A correlation energy calculated with a finite basis set has an error that shrinks as functions are added. For large, balanced sets this error is expected to fall as $1/N$, where $N$ is the number of basis functions. The costliest step of CCSD, the coupled-cluster method with single and double excitations, grows as $N^4$ for a fixed molecule when $N$ is large. Many people join these two facts into a rule: halving the error always costs $2^4=16$ times the work. The neon atom lets us test that rule on sets of practical size.

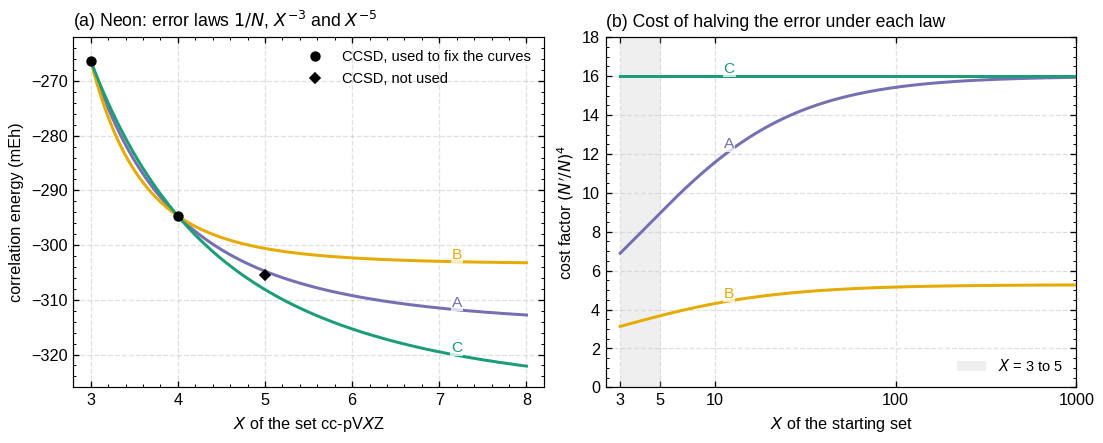

The sets cc-pV$X$Z are numbered by $X$ and contain

$$N=\frac{(X+1)(X+2)(2X+3)}{6}$$

functions per atom for boron to neon. In panel (a), three error laws are forced through the neon energies at $X=3$ and 4. Curve B, which levels off first, is $X^{-5}$; A is $X^{-3}$; C is $1/N$. The diamond at $X=5$ had no part in fixing them, so it can judge them. Find the curve that passes closest to it, then follow the same letter into panel (b).

There, the height gives the factor by which $N^4$ grows when the error is halved. Read your curve at the left edge of the grey band: the price is less than half of what the rule demands. At the right edge of the band it is about 9. The fourth root of 9 is 1.7, so the error is halved by a set only 1.7 times as large, not twice as large.

Yet A and C meet at the far right of the panel. For very large $X$, $N$ approaches $X^3/3$, and the two laws become one. At $X=3$ that approximation gives 9 functions, while the full formula gives 30. The difference comes from the constants added to $X$ in the brackets. To halve an $X^{-3}$ error, $X$ must grow by $2^{1/3}\approx1.26$ (in general not to a whole number, so the curve interpolates between real sets). This doubles $X^3$, but the added constants stay as they were, and $N$ less than doubles. Their influence fades slowly: even at $X=100$, far beyond practical sets, A has not quite reached C.

The factor of 16 is therefore a limit, and under the $X^{-3}$ law it is approached from below: **each further halving costs a larger factor than the one before.** One diamond cannot establish that law for neon, and it lies slightly off even the best curve. Panel (b) also counts operations in the leading step, with $N$ standing in for the number of empty orbitals; it does not predict running times. What the figure does show is that two laws with the same limit can set very different prices in the range where calculations are done.